# Elastic recoil energy and heavy-ion sensitivity

In elastic recoil detection, a fast ion knocks an atom out of a film and the detector records that atom. Its energy depends on its mass, and the recoil cross-section turns counts into areal density. Both follow from one two-body collision.

## Premises and conventions

- The projectile has mass $M_1$, atomic number $Z_1$, speed $v_0$ and kinetic energy $E_0=\tfrac12M_1v_0^2$. The target atom has mass $M_2$ and atomic number $Z_2$ and starts at rest.
- The collision is elastic and non-relativistic.
- The force is the Coulomb repulsion between point charges $Z_1e$ and $Z_2e$. Electron screening and nuclear forces are set to zero.
- The recoil angle $\phi$ is measured in the laboratory from the beam direction, with $0\le\phi<90^\circ$.
- Formulas are in SI units, with
$$C=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0},\qquad \mu=\frac{M_1M_2}{M_1+M_2}.$$
In Gaussian units $C=Z_1Z_2e^2$.

## Step 1: recoil energy

Let the recoil carry momentum $\mathbf p_2$. Momentum conservation leaves the projectile with $M_1\mathbf v_0-\mathbf p_2$, so energy conservation reads
$$\frac{M_1v_0^2}{2}=\frac{|M_1\mathbf v_0-\mathbf p_2|^2}{2M_1}+\frac{p_2^2}{2M_2}.$$

Expand the square, using $\mathbf v_0\cdot\mathbf p_2=v_0p_2\cos\phi$. The initial energy cancels:
$$0=-v_0p_2\cos\phi+\frac{p_2^2}{2}\left(\frac1{M_1}+\frac1{M_2}\right).$$

The bracket is $1/\mu$. The root $p_2=0$ means no collision, and the other root is
$$p_2=2\mu v_0\cos\phi.\tag{1}$$

The recoil energy is $E_2=p_2^2/(2M_2)$. Inserting (1) and $v_0^2=2E_0/M_1$ gives
$$\boxed{E_2=\frac{4M_1M_2}{(M_1+M_2)^2}\,E_0\cos^2\phi}\tag{2}$$

This step used the conservation laws without the form of the force.

## Step 2: impact parameter and recoil angle

Let $\mathbf r$ point from the target atom to the projectile, and let $b$ be the impact parameter. The relative motion is that of a mass $\mu$ in a central, conservative force. Its orbit is therefore mirror-symmetric about the line through the point of closest approach. Call the direction of $\mathbf r$ at that point $\hat{\mathbf a}$, and let $\psi$ be the angle of $\mathbf r$ from $\hat{\mathbf a}$.

The force on the target atom has size $C/r^2$ and points along $-\mathbf r$. By symmetry, the impulses perpendicular to $\hat{\mathbf a}$ cancel, so the atom recoils along $-\hat{\mathbf a}$.

Long before the collision, $\mathbf r$ points along $-\mathbf v_0$. The angle between $-\mathbf v_0$ and $\hat{\mathbf a}$ equals the angle between $\mathbf v_0$ and $-\hat{\mathbf a}$, which is $\phi$. Hence $\psi$ runs from $-\phi$ to $\phi$.

Angular momentum conservation gives $\mu r^2\dot\psi=\mu v_0b$, or $dt=r^2\,d\psi/(v_0b)$. The total impulse on the atom is then
$$p_2=\int\frac{C}{r^2}\cos\psi\,dt=\frac{C}{v_0b}\int_{-\phi}^{\phi}\cos\psi\,d\psi=\frac{2C\sin\phi}{v_0b}.\tag{3}$$

The factor $r^2$ cancels because the force is inverse-square. Equating (1) and (3) yields
$$b=L\tan\phi,\qquad L=\frac{C}{\mu v_0^2}=\frac{C(M_1+M_2)}{2M_2E_0}.\tag{4}$$

A head-on collision, $b=0$, sends the atom straight forward. As $b$ grows, $\phi$ approaches $90^\circ$.

## Step 3: recoil cross-section

Projectiles with impact parameters between $b$ and $b+db$ cross an annulus of area $2\pi b\,db$. Their recoils enter the solid angle $d\Omega=2\pi\sin\phi\,d\phi$. Since $b$ increases with $\phi$,
$$\frac{d\sigma}{d\Omega}=\frac{b}{\sin\phi}\frac{db}{d\phi}
=\frac{L\tan\phi}{\sin\phi}\,\frac{L}{\cos^2\phi}=\frac{L^2}{\cos^3\phi}.$$

Written out, this is
$$\boxed{\frac{d\sigma}{d\Omega}=\left[\frac{Z_1Z_2e^2}{4\pi\varepsilon_0}\,\frac{M_1+M_2}{2M_2E_0}\right]^2\frac1{\cos^3\phi}}\tag{5}$$

This is already the laboratory cross-section for the recoil, so it needs no further change of frame.

## Step 4: sensitivity for a heavy projectile

Take a film thin enough that the projectile energy stays at $E_0$ and the recoils leave without energy loss. Let $n_2$ be the number of atoms of one species per unit area perpendicular to the beam. For $N_1$ incident ions and a small detector solid angle $\Delta\Omega$ with unit efficiency, the expected count is
$$Y_2=N_1n_2\frac{d\sigma}{d\Omega}\Delta\Omega.\tag{6}$$

Define the sensitivity $S$ as the count per unit areal density, $Y_2/n_2$. For two species $a$ and $b$ measured with the same beam, angle and detector, the common factors in (5) cancel:
$$\frac{S_a}{S_b}=\left[\frac{Z_a/M_a}{Z_b/M_b}\right]^2\left[\frac{1+M_a/M_1}{1+M_b/M_1}\right]^2.\tag{7}$$

When $M_1$ is much greater than both $M_a$ and $M_b$, the second bracket tends to 1. Then
$$\boxed{S\propto\left(\frac{Z_2}{M_2}\right)^2\qquad(M_1\gg M_2)}\tag{8}$$

Equation (4) shows the reason. The length $L$ is $C/(\mu v_0^2)$, and $\mu$ tends to $M_2$ for a heavy projectile. The charge of the atom enters through the force and its mass through the reduced mass.

The second bracket in (7) exceeds 1 when $a$ is heavier than $b$. In that case (8) understates the sensitivity to $a$ relative to $b$.

## Numerical illustration: Cu ions on a borosilicate film

A beam of $^{63}\mathrm{Cu}$ ions ($Z_1=$ 29, $M_1=$ 62.93 amu) with $E_0=$ 30 MeV strikes a thin model film containing $^{11}\mathrm B$, $^{16}\mathrm O$ and $^{28}\mathrm{Si}$. The detector sits at $\phi=$ 30°.

**Energy.** For boron, the mass factor $4M_1M_2/(M_1+M_2)^2$ is 0.507. With $\cos^2\phi=$ 0.750, equation (2) gives $E_2=$ 11.4 MeV.

**Cross-section.** Equation (4) gives $L=$ 2.34 × 10⁻⁵ nm. Equation (5) then gives $d\sigma/d\Omega=$ 8.41 × 10⁻²⁴ cm²/sr.

**Count.** Let the film hold 10¹⁶ boron atoms per cm² perpendicular to the beam. With 10¹² incident ions and a solid angle of 0.001 sr, equation (6) predicts 84.1 boron recoils.

**Relative sensitivity.** The table compares the full ratio (7) with the heavy-projectile limit (8), both relative to boron.

| Recoil | $Z_2$ | $M_2$ (amu) | $E_2$ (MeV) | $S/S_\mathrm B$, limit (8) | $S/S_\mathrm B$, full (7) |
|---|---|---|---|---|---|
| B | 5 | 11.009 | 11.4 | 1 | 1 |
| O | 8 | 15.995 | 14.5 | 1.21 | 1.38 |
| Si | 14 | 27.977 | 19.2 | 1.21 | 1.84 |

For silicon, $M_2/M_1$ is 0.445, so the condition $M_1\gg M_2$ is poorly met. The limit puts the silicon-to-boron sensitivity ratio 34 % below the full value.

The sensitivity relative to boron, $S/S_\mathrm B$, is plotted against the projectile mass $M_1$ for silicon and oxygen, with the atomic numbers and masses of the recoils held at the values in the table. Both curves fall towards the heavy-projectile limit, drawn for silicon at 1.21 and nearly the same for oxygen. Silicon stays farther above it, and even at the right edge of the plot its curve has not reached the limit.

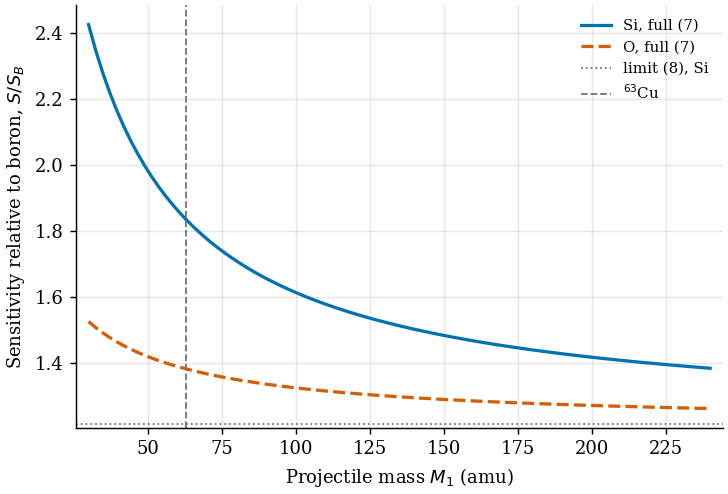

This error carries over to composition. From (6), the areal-density ratio is
$$\frac{n_\mathrm B}{n_\mathrm{Si}}=\frac{Y_\mathrm B}{Y_\mathrm{Si}}\,\frac{S_\mathrm{Si}}{S_\mathrm B}.$$

Using (8) here would therefore make the inferred boron-to-silicon ratio too low by the same percentage. For this beam and film, the composition should be calculated with (7).